\section*{Sintering stress and the pressure that overtakes it}

A porous silver die-attach layer loses internal surface as it densifies. The surface energy released acts like a pressure that pulls the layer together. The problems below derive this sintering stress, compare it with the pressure of a bonding press, and apply the comparison to flakes of 2 $\mu$m at 20 MPa.

\textbf{Conventions.} The layer has total volume $V$ and solid volume $V_s$. Its relative density is $\rho=V_s/V$, so $\rho=1$ means no pores. The internal surface area per solid volume is $s$; the outer faces of the layer are not counted. The surface energy per area is $\gamma$. Applied pressure $p$ is positive in compression and is counted from ambient pressure. The sintering stress $S$ is positive when surface energy favours shrinkage.

\textbf{Premises.} The solid volume $V_s$ is constant. The surface energy $\gamma$ is the same on all surfaces and does not change. Grain-boundary energy is left out of the energy balance. Pore gas stays at ambient pressure, so its work cancels that of the ambient pressure outside. The area $s$ depends on $\rho$ alone.

\subsection*{Problem 1. Surface per solid volume}

(a) Find $s$ for equal spheres of radius $R$ that touch at points. (b) Find $s$ for a flake modelled as a disc of face diameter $d$ and thickness $t$. (c) Which sphere has the same $s$ as the disc?

\textbf{Solution.} (a) Point contacts cover no area, so each sphere contributes its full surface:
\begin{equation}
s=\frac{4\pi R^2}{4\pi R^3/3}=\frac{3}{R}.
\end{equation}

(b) The disc has two faces and a rim. With all of them exposed,
\begin{equation}
s=\frac{2\pi d^2/4+\pi d t}{\pi d^2t/4}=\frac{2}{t}+\frac{4}{d}.
\end{equation}

(c) Setting this equal to $3/R$ gives the equivalent radius
\begin{equation}
R=\frac{3}{2/t+4/d}=\frac{3dt}{2(d+2t)}.
\end{equation}
For $t/d\to0$ it tends to $3t/2$. The thickness of a thin flake, not its face diameter, then sets the equivalent radius. This equivalence preserves surface per solid volume, which is the quantity that enters the surface energy.

\subsection*{Problem 2. Sintering stress from virtual work}

Find the hydrostatic tension that would hold the porous body in equilibrium against the pull of its surfaces.

\textbf{Solution.} The surface energy of the body is
\begin{equation}
E=\gamma sV_s .
\end{equation}
Let an external tension $S$ act on the body, and let the volume change by a small virtual amount $dV$. The tension does the work $S\,dV$. Equilibrium requires this work to equal the change of surface energy:
\begin{equation}
S\,dV=dE=\gamma V_s\,ds .
\end{equation}
The volume follows from the density. With $V=V_s/\rho$ and constant $V_s$,
\begin{equation}
dV=-\frac{V_s}{\rho^2}\,d\rho .
\end{equation}
Dividing the energy change by the volume change gives
\begin{equation}
S=\frac{dE}{dV}=-\gamma\rho^2\frac{ds}{d\rho}.
\end{equation}

If densification removes surface, then $ds/d\rho<0$ and $S>0$. The external tension that holds the body still is balanced by an inward pull of the same size. This inward pull is the sintering stress.

The factor $\rho^2$ comes from the volume. A given rise in $\rho$ closes the volume $V_s\,d\rho/\rho^2$, which is smaller at higher density. The same loss of surface is then spread over less closed volume, and the stress is higher.

\subsection*{Problem 3. A check on one spherical pore}

A solid of volume $V_s$ contains one spherical pore of radius $a$. Show that the general formula reproduces the Laplace pressure $2\gamma/a$.

\textbf{Solution.} The pore volume per solid volume is $V/V_s-1$, so
\begin{equation}
\frac{1}{\rho}-1=\frac{4\pi a^3}{3V_s},\qquad s=\frac{4\pi a^2}{V_s}.
\end{equation}
Differentiating both relations with respect to $a$ gives
\begin{equation}
-\frac{d\rho}{\rho^2}=\frac{4\pi a^2}{V_s}\,da,\qquad ds=\frac{8\pi a}{V_s}\,da .
\end{equation}
Their quotient is
\begin{equation}
-\rho^2\frac{ds}{d\rho}=\frac{8\pi a}{4\pi a^2}=\frac{2}{a},
\end{equation}
and therefore $S=2\gamma/a$. This confirms both the sign and the factor $\rho^2$.

The example also shows what the formula still needs. As this pore shrinks, $a\to0$ and $S$ grows without bound. A different path $s(\rho)$ gives a different stress, so a model of densification must state its path.

\subsection*{Problem 4. The linear path}

A powder layer starts at density $\rho_0$ with the surface of separate spheres, $s=3/R$. Assume that $s$ falls linearly with $\rho$ and reaches zero at full density. Find $S(\rho)$.

\textbf{Solution.} The straight line through the two end points is
\begin{equation}
s(\rho)=\frac{3}{R}\,\frac{1-\rho}{1-\rho_0}.
\end{equation}
Its slope is constant and negative:
\begin{equation}
\frac{ds}{d\rho}=-\frac{3}{R(1-\rho_0)}.
\end{equation}
Inserting the slope into $S=-\gamma\rho^2\,ds/d\rho$ gives
\begin{equation}
S(\rho)=\frac{3\gamma\rho^2}{R(1-\rho_0)} .
\end{equation}
It is convenient to name the value at full density,
\begin{equation}
S_1=\frac{3\gamma}{R(1-\rho_0)},\qquad S(\rho)=S_1\rho^2 .
\end{equation}
The stress rises from $S_1\rho_0^2$ at the start to $S_1$ at the end. At fixed $\rho_0$ and $\rho$, halving the radius doubles it.

\subsection*{Problem 5. What the linear path says about the pores}

Describe the pore space on the linear path by equal spherical pores with the same total surface and the same total volume. Find their radius $a$, and explain why $S$ stays finite at full density.

\textbf{Solution.} The pore volume per solid volume is $(1-\rho)/\rho$. Dividing $s$ by it gives the pore surface per pore volume:
\begin{equation}
\frac{s\,\rho}{1-\rho}=\frac{3\rho}{R(1-\rho_0)} .
\end{equation}
For equal spherical pores this ratio is $3/a$, hence
\begin{equation}
a=\frac{R(1-\rho_0)}{\rho}.
\end{equation}
As $\rho\to1$, the radius tends to $R(1-\rho_0)$ and not to zero. Since the pore volume does go to zero, the number of pores must go to zero. The linear path therefore ends with the removal of whole pores of finite size.

The energy released by removing one whole pore, divided by its volume, is
\begin{equation}
\frac{4\pi a^2\gamma}{4\pi a^3/3}=\frac{3\gamma}{a}.
\end{equation}
With $a=R(1-\rho_0)$ this equals $S_1$. The coefficient is 3 here, whereas it was 2 for the pore that shrinks in Problem 3. The difference reflects the path: one process removes pores at fixed size, the other reduces the size at fixed number.

\subsection*{Problem 6. Adding the bonding pressure}

A die presses on a layer of fixed area $A$ and thickness $h$ with pressure $p$. The layer cannot move sideways. Find the total driving stress for densification and the density at which $p$ equals $S$.

\textbf{Solution.} The volume is $V=Ah$, so $dV=A\,dh$. The press does the work
\begin{equation}
-pA\,dh=-p\,dV .
\end{equation}
Sideways forces do no work, because there is no sideways displacement. The vertical pressure thus does the same work per volume change as a hydrostatic pressure $p$ would.

The surfaces release the energy $-dE=-S\,dV$. The total energy made available by a shrinkage $-dV>0$ is
\begin{equation}
-p\,dV-dE=(p+S)(-dV).
\end{equation}
The driving stress is therefore $p+S$. The applied pressure overtakes the sintering stress when it supplies more than half of this sum, that is, when $p>S$.

On the linear path, $p=S_1\rho^2$ gives the crossing density
\begin{equation}
\rho_*=\sqrt{\frac{p}{S_1}}=\sqrt{\frac{pR(1-\rho_0)}{3\gamma}} .
\end{equation}
Because $S$ rises with density, there are three cases:
\begin{itemize}
\item If $\rho_*>1$, the applied pressure is larger than $S$ from start to finish.
\item If $\rho_0<\rho_*<1$, the applied pressure is larger below $\rho_*$ and the sintering stress is larger above it.
\item If $\rho_*<\rho_0$, the sintering stress is larger from start to finish.
\end{itemize}
The first case can also be written as a condition on particle size:
\begin{equation}
R>R_c=\frac{3\gamma}{p(1-\rho_0)} .
\end{equation}
The third case is $R<\rho_0^2R_c$.

\subsection*{Problem 7. Work over the whole densification}

Compare the work of a constant pressure $p$ with the surface energy released between $\rho_0$ and full density.

\textbf{Solution.} The volume falls from $V_s/\rho_0$ to $V_s$. The press does the work
\begin{equation}
W_p=pV_s\left(\frac{1}{\rho_0}-1\right).
\end{equation}
The released surface energy is the integral of $S$ over the closed volume:
\begin{equation}
W_s=\int_{V_s}^{V_s/\rho_0}S\,dV
=S_1V_s^2\int_{V_s}^{V_s/\rho_0}\frac{dV}{V^2}
=S_1V_s(1-\rho_0)=\frac{3\gamma V_s}{R}.
\end{equation}
This is the initial surface energy, as it must be, because no internal surface remains at the end.

The two amounts are equal at the pressure
\begin{equation}
p_e=\frac{3\gamma\rho_0}{R(1-\rho_0)}=\rho_0S_1 .
\end{equation}
It is the geometric mean of the initial stress $\rho_0^2S_1$ and the final stress $S_1$. The share of the total work that comes from the press is
\begin{equation}
f=\frac{W_p}{W_p+W_s}=\frac{p}{p+\rho_0S_1}.
\end{equation}
The scale for a useful pressure is thus $\rho_0S_1$: at this value the press doubles the energy available for densification.

\subsection*{Problem 8. Time gained by pressing}

Assume that the layer densifies at a rate proportional to the driving stress,
\begin{equation}
\frac{1}{\rho}\frac{d\rho}{dt}=\frac{p+S(\rho)}{K},
\end{equation}
where $K$ is a viscosity that is the same with and without pressure. Find the ratio $G$ of the time without pressure to the time with pressure, for densification from $\rho_0$ to $\rho_1<1$. (a) Take $K$ constant. (b) Bound $G$ when $K$ depends on density.

\textbf{Solution.} (a) With $S=S_1\rho^2$, the time under pressure is
\begin{equation}
t_p=K\int_{\rho_0}^{\rho_1}\frac{d\rho}{\rho(p+S_1\rho^2)}
=\frac{K}{2p}\ln\frac{\rho_1^2(p+S_1\rho_0^2)}{\rho_0^2(p+S_1\rho_1^2)} .
\end{equation}
Without pressure the integrand is $1/(S_1\rho^3)$, and
\begin{equation}
t_0=\frac{K}{2S_1}\left(\frac{1}{\rho_0^2}-\frac{1}{\rho_1^2}\right).
\end{equation}
The viscosity cancels in the ratio. With $x=p/S_1$,
\begin{equation}
G=\frac{t_0}{t_p}=\frac{x\left(\rho_0^{-2}-\rho_1^{-2}\right)}
{\ln\dfrac{\rho_1^2(x+\rho_0^2)}{\rho_0^2(x+\rho_1^2)}} .
\end{equation}

(b) For any positive $K(\rho)$, the two integrands are related by
\begin{equation}
\frac{K}{\rho S}=\left(1+\frac{p}{S}\right)\frac{K}{\rho(p+S)} .
\end{equation}
The bracket falls as $\rho$ rises, because $S$ rises. It therefore lies between its values at $\rho_1$ and $\rho_0$, and so does the ratio of the integrals:
\begin{equation}
1+\frac{p}{S(\rho_1)}<G<1+\frac{p}{S(\rho_0)} .
\end{equation}
These bounds need no knowledge of how the viscosity changes with density.

\subsection*{Problem 9. Silver flakes under the press}

Silver flakes are treated as equivalent spheres of diameter 2 $\mu$m and pressed at 20 MPa. Use an assumed surface energy $\gamma=$ 1 J/m$^2$, an assumed initial density $\rho_0=$ 0.6 and an assumed target density $\rho_1=$ 0.9. (a) Does the pressure overtake the sintering stress? (b) How strongly does the answer depend on $\gamma$ and $R$? (c) What changes if 2 $\mu$m is instead the face diameter of a disc with an assumed thickness of 0.2 $\mu$m? (d) Does the pressure respect the premise of constant solid volume?

\textbf{Solution.} (a) The equivalent radius is $R=$ 1 $\mu$m. The formula of Problem 4 gives the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
Density $\rho$ & $S$ (MPa) & $p/S$ & $p+S$ (MPa)\\
\hline
0.6 & 2.70 & 7.41 & 22.7\\
0.9 & 6.08 & 3.29 & 26.1\\
1 & 7.50 & 2.67 & 27.5\\
\hline
\end{tabular}
\end{center}

The applied pressure exceeds $S$ at every density from $\rho_0$ to 1, since it exceeds the largest value, $S_1$. The pressure of equal work is $p_e=$ 4.50 MPa, and the press supplies 81.6 \% of the total work.

For constant viscosity, pressing shortens the time to reach $\rho_1$ by the factor $G=$ 6.12. For a viscosity that varies with density, $G$ lies between 4.29 and 8.41.

(b) The pressure stays ahead up to full density as long as $S_1<p$. At the given radius this means
\begin{equation}
\gamma<\frac{pR(1-\rho_0)}{3},
\end{equation}
which is 2.67 J/m$^2$. At the assumed surface energy, it means $R>R_c$ with $R_c=$ 0.375 $\mu$m. Below $\rho_0^2R_c=$ 0.135 $\mu$m, the sintering stress would be larger than the applied pressure throughout.

(c) The disc of Problem 1 has an equivalent radius of 0.250 $\mu$m, smaller than the radius used in (a). With the same $\gamma$, $\rho_0$ and linear path, the two readings of the flake size compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Equivalent sphere & Disc\\
\hline
$R$ ($\mu$m) & 1 & 0.250\\
$S(\rho_0)$ (MPa) & 2.70 & 10.8\\
$S_1$ (MPa) & 7.50 & 30\\
Work share of the press (\%) & 81.6 & 52.6\\
Time ratio $G$ & 6.12 & 2.30\\
\hline
\end{tabular}
\end{center}

For the disc, the crossing density is $\rho_*=$ 0.816, which lies between $\rho_0$ and 1. The press leads up to this density, and the surfaces lead beyond it. A flake size must therefore be given together with its meaning: the same length, read as a face diameter instead of an equivalent sphere diameter, changes which stress is larger near full density.

Relative density $\rho$ runs from 0.6 to 1 in the plot, which shows the sintering stress $S$ on the linear path for both readings of the 2 $\mu$m flake size, with $\gamma=$ 1 J/m$^2$, $\rho_0=$ 0.6 and a disc thickness of 0.2 $\mu$m held fixed. The curve for the equivalent sphere stays below the applied pressure of 20 MPa throughout, while the curve for the disc crosses it at $\rho_*=$ 0.816.

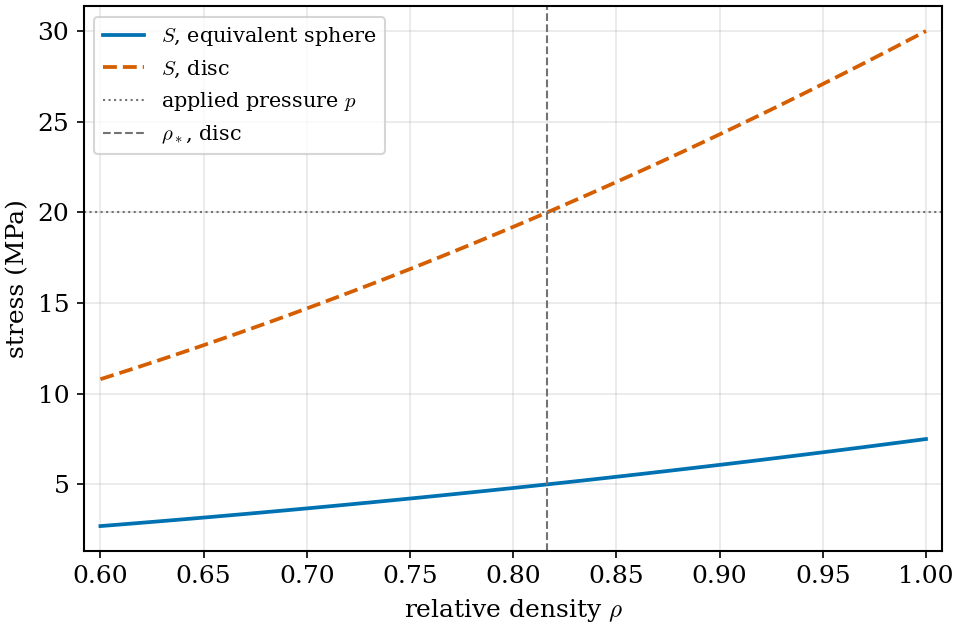

(d) For this check, let the load be hydrostatic and the solid respond elastically. The mean-stress theorem gives a mean pressure $p$ over the volume $V$. The pores carry no stress above ambient, so the mean pressure in the solid is $p/\rho$. In a cubic crystal, the sum of the normal strains equals the sum of the normal stresses divided by $C_{11}+2C_{12}$, for any orientation of the crystal. The fractional loss of solid volume is then
\begin{equation}
-\frac{\Delta V_s}{V_s}=\frac{3p}{\rho(C_{11}+2C_{12})} .
\end{equation}
The compiled room-temperature values for silver by Blaschke are $C_{11}=$ 123.99 GPa and $C_{12}=$ 93.67 GPa. At $\rho_0$, where the loss is largest, they give 0.0321 \%. Closing the pores removes a volume equal to 66.7 \% of $V_s$. At room temperature, the elastic loss under the press is thus less than a thousandth of the volume closed by densification.

With the assumed surface energy and densities, the answer for equivalent spheres of 2 $\mu$m is that 20 MPa overtakes the sintering stress from the first contact to full density.